# Equal numbers of turns, unequal spreading

Walkers on a line take steps of length $a$, each lasting a time $\tau$. Their first direction is random. Each new draw gives left or right with equal chance, so it may repeat the old direction. The four rules differ only in when a draw happens; the curves are exact averages. Call the steps between two draws a run, of $N$ steps.

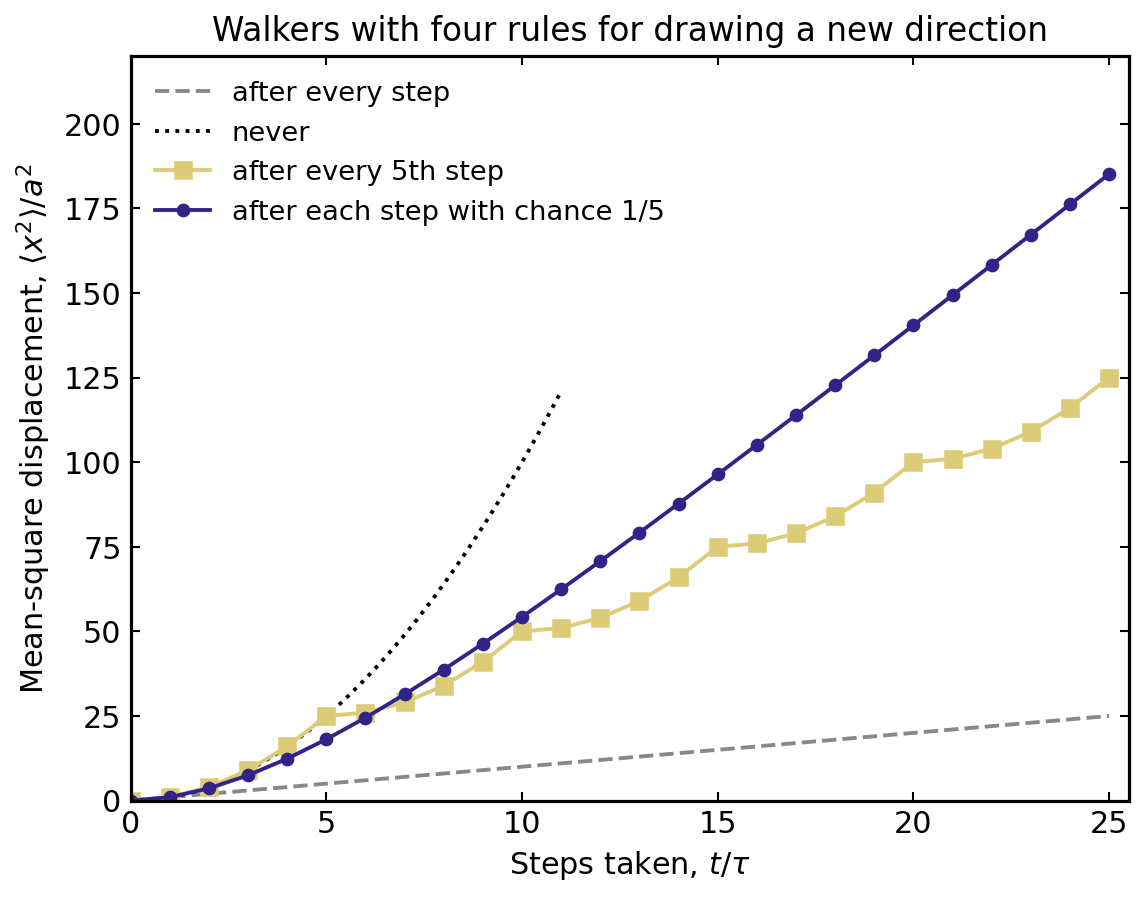

## Exercise

1. Compare the dashed and dotted curves. What does doubling the number of steps do to each mean square?
2. Follow the yellow squares from corner to corner. What happens at a corner, and what is the average slope over whole runs?
3. Find the slope of the dark blue curve over its last ten steps. Use it to estimate the standard deviation of $N$ under that rule.

## Solution

**1.** The dashed value doubles: independent steps add their squares. The dotted value quadruples: with a fixed direction, distance itself grows in proportion to time.

**2.** At each corner a draw erases the direction, and the next arc repeats the dotted curve's first five steps, starting from the height already reached. Inside a run, distances add; between runs, squares add. Each run contributes $5^2=25$ in 5 steps, so the average slope is 5.

**3.** The dark blue curve rises from about 96 at step 15 to about 185 at step 25, a slope of $89/10\approx8.9$. The mean run is again 5 steps, because a draw has chance 1/5 after each step. Only the run lengths now vary.

Over many runs, the slope is mean squared run length divided by mean run length:

$$\frac{\langle N^2\rangle}{\langle N\rangle}\approx8.9,\qquad \langle N^2\rangle\approx8.9\times5=44.5.$$

The variance is therefore about $44.5-5^2=19.5$, and the standard deviation about 4.4 steps, almost as large as the mean.

That scatter accounts for the extra slope over the yellow curve: a run of 10 steps contributes 100, while two runs of 5 contribute only 50. Long-time spreading thus depends on how unevenly the draws are spaced, as well as on how often they occur.